# Ramp budget for a low-temperature germanium seed

A stressed seed can lower its energy by roughening while it is heated. The six problems below turn that into a limit on the time integral of the surface-diffusion coefficient $B(T)$.

**Conventions and premises**

- The substrate fills $z<0$. It is isotropic, with Young's modulus $E$, Poisson ratio $\nu$ and plane-strain modulus $E'=E/(1-\nu^2)$.
- The seed has mean thickness $H$, equal in-plane stresses $s$ (tension positive) and the surface profile $H+h$, with $h=a\cos kx$.
- The undulation is shallow, $ka\ll1$ and $a\ll H$, and long, $kH\ll1$. Leading order in each of these ratios is kept.
- The surface energy $\gamma$ is isotropic and independent of strain and temperature. The interface adds no energy that depends on the local thickness.
- Atoms move by surface diffusion, without deposition, evaporation or intermixing. The seed does not relax plastically during the ramp.

## Problem 1. How much energy does an undulation release?

Find the change in elastic and surface energy per unit area.

**Solution.** The seed carries the force per width $N=s(H+h)$. Force balance on a seed element gives the shear traction on the substrate:

$$\tau=\frac{dN}{dx}=-s\,a\,k\sin kx .$$

The Airy function $\phi=-s\,a\,z\,e^{kz}\cos kx$ is biharmonic and decays into the substrate. With $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$, it gives $\sigma_{zz}=0$ and $\sigma_{xz}=\tau$ at $z=0$. The surface strain and displacement are therefore

$$\varepsilon_{xx}=\frac{\sigma_{xx}}{E'}=-\frac{2sak}{E'}\cos kx,\qquad u=-\frac{2sa}{E'}\sin kx .$$

The seed follows this strain. Its energy changes by $\int N\,u'\,dx=-\int\tau u\,dx$ over a period, while the substrate stores $\tfrac12\int\tau u\,dx$. The sum, averaged over a period, is $-\tfrac12\langle\tau u\rangle$. The extra surface area costs $\tfrac12\gamma\langle h'^2\rangle$. Together,

$$\Delta F=\frac{a^2}{4}\left(\gamma k^2-\frac{2s^2k}{E'}\right).$$

The modulus $E'$ belongs to the substrate, because the substrate supplies the elastic response of a seed with $kH\ll1$.

## Problem 2. How fast does one wavelength grow?

Let $D_s$ be the surface diffusivity, $n_s$ the areal density of mobile atoms and $\Omega$ the atomic volume. Find the rate of change of $a$.

**Solution.** The energy is quadratic in $h$, so its variation with respect to $h$ gives the position-dependent part of the chemical potential:

$$\mu=\Omega\left(\gamma k^2-\frac{2s^2k}{E'}\right)h .$$

The surface flux is $J=-(D_sn_s/k_BT)\,\partial_x\mu$, and volume conservation gives $\partial_th=-\Omega\,\partial_xJ$. Define

$$B=\frac{D_sn_s\gamma\Omega^2}{k_BT},\qquad q=\frac{2s^2}{E'\gamma}.$$

Then

$$\frac{\dot a}{a}=B\,(qk^3-k^4).$$

Undulations with $0<k<q$ grow, and those with $k>q$ decay. The sign of $s$ drops out.

## Problem 3. Which wavelength grows fastest?

Maximise the rate over $k$ at fixed $B$ and $q>0$.

**Solution.** Setting the derivative to zero gives $3qk^2-4k^3=0$, whose positive root is $k_*=3q/4$. The rate vanishes at $k=0$ and $k=q$ and is positive between them, so this root is the maximum. Insertion gives

$$\left(\frac{\dot a}{a}\right)_{\max}=Bq^4\left(\frac{27}{64}-\frac{81}{256}\right)=\frac{27}{256}\,Bq^4 .$$

The fastest wavelength is $\lambda_*=2\pi/k_*=8\pi/(3q)$. It does not depend on $B$.

The plot below shows the growth rate in units of $Bq^4$ against $k/q$, so that one curve serves for every fixed $B$ and $q>0$. The rate rises slowly from zero at small $k$, peaks at $k_*$ and falls steeply through zero at $k=q$, beyond which undulations decay.

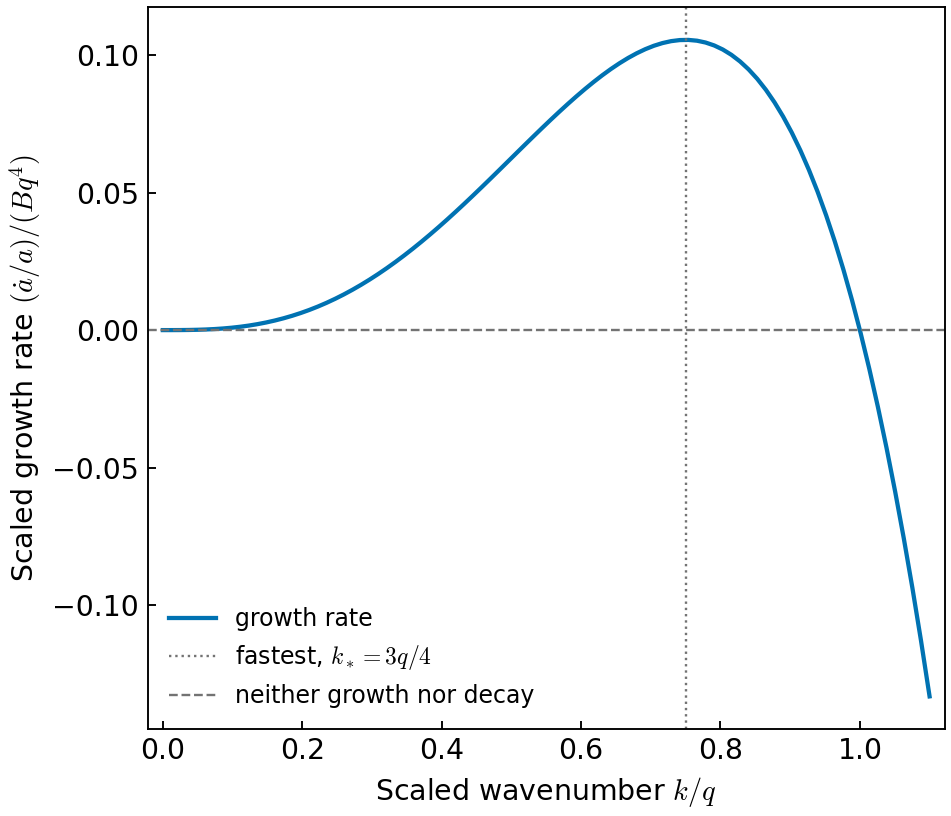

## Problem 4. What does a whole ramp allow?

Find a condition that keeps the amplification of every undulation below a chosen $A>1$.

**Solution.** At constant $|s|$, integration of the rate gives

$$\ln\frac{a(t)}{a(0)}=(qk^3-k^4)\int_0^tB(T(t'))\,dt' .$$

The same $k_*$ maximises this expression at every $t$. All amplifications therefore stay below $A$ through the end of the ramp if and only if

$$G\equiv\frac{27q^4}{256}\int_{\rm ramp}B(T)\,dt<\ln A .$$

If $|s|$ changes during the ramp, evaluate $q$ with its largest value. The rate at fixed $k$ increases with $q$, so the condition remains sufficient.

## Problem 5. What is the integral for a linear ramp?

Take $D_s=D_0e^{-E_a/k_BT}$ with constant $D_0$, $E_a$ and $n_s$. The temperature rises from $T_1$ to $T_2$ at the constant rate $r$.

**Solution.** Use $dt=dT/r$ and substitute $x=E_a/(k_BT)$, for which $dT/T=-dx/x$. With $x_i=E_a/(k_BT_i)$,

$$\int B\,dt=\frac{D_0n_s\gamma\Omega^2}{k_Br}\int_{x_2}^{x_1}\frac{e^{-x}}{x}\,dx
=\frac{D_0n_s\gamma\Omega^2}{k_Br}\left[E_1(x_2)-E_1(x_1)\right],$$

where $E_1(x)=\int_x^\infty e^{-y}\,dy/y$. At fixed end temperatures, halving the ramp rate doubles the integral.

## Problem 6. Does the nearly relaxed seed meet its budget?

A Ge(001) seed of 100 nm is heated from 650 K to 900 K at 0.5 K/s. Its residual in-plane strain has a magnitude of at most 0.1 % throughout the ramp. The amplification must stay below 2.

**Inputs.** The compiled elastic constants of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015), held constant during the ramp. The remaining parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| Substrate modulus $E'$ | 150 GPa |
| Surface energy $\gamma$ | 1 J/m² |
| Atomic volume $\Omega$ | 0.023 nm³ |
| Mobile-atom density $n_s$ | 10¹⁵ cm⁻² |
| Diffusion prefactor $D_0$ | 0.001 cm²/s |
| Activation energy $E_a$ | 1 eV |

**Solution.** *Stress.* The free surface requires $\sigma_{zz}=0$, so $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$ and

$$s=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon .$$

The largest stress magnitude is 141 MPa.

*Wavelength.* This stress gives $q=$ 2.66 × 10⁵ m⁻¹ and a fastest wavelength of 3.15 × 10⁴ nm. The product $qH$ is 0.0266, below 1/20, so the whole growing band $0<k<q$ lies in the long-wave range used in Problem 1.

*Budget.* The limit on the integral is

$$\int B\,dt<\frac{256\ln A}{27q^4},$$

which equals 1.31 × 10⁻²¹ m⁴. The ramp delivers 1.39 × 10⁻²⁹ m⁴.

*Verdict.* The growth exponent is $G=$ 7.33 × 10⁻⁹, compared with $\ln A=$ 0.693. **The model seed meets the budget**, using a fraction 1.06 × 10⁻⁸ of it.

*Hold at the top.* At $T_2$ the coefficient is $B=$ 1.07 × 10⁻³¹ m⁴/s. With the same stress bound, the remaining budget covers a hold of up to

$$t_{\rm hold}=\frac{\ln A-G}{27\,B(T_2)\,q^4/256},$$

or 1.22 × 10¹⁰ s in this model.

*Strain sensitivity.* Since $q\propto s^2$, the exponent obeys $G\propto s^8$. Doubling the residual strain multiplies $G$ by 256 while the premises hold. A new strain value therefore calls for a new check of both $qH$ and $G$.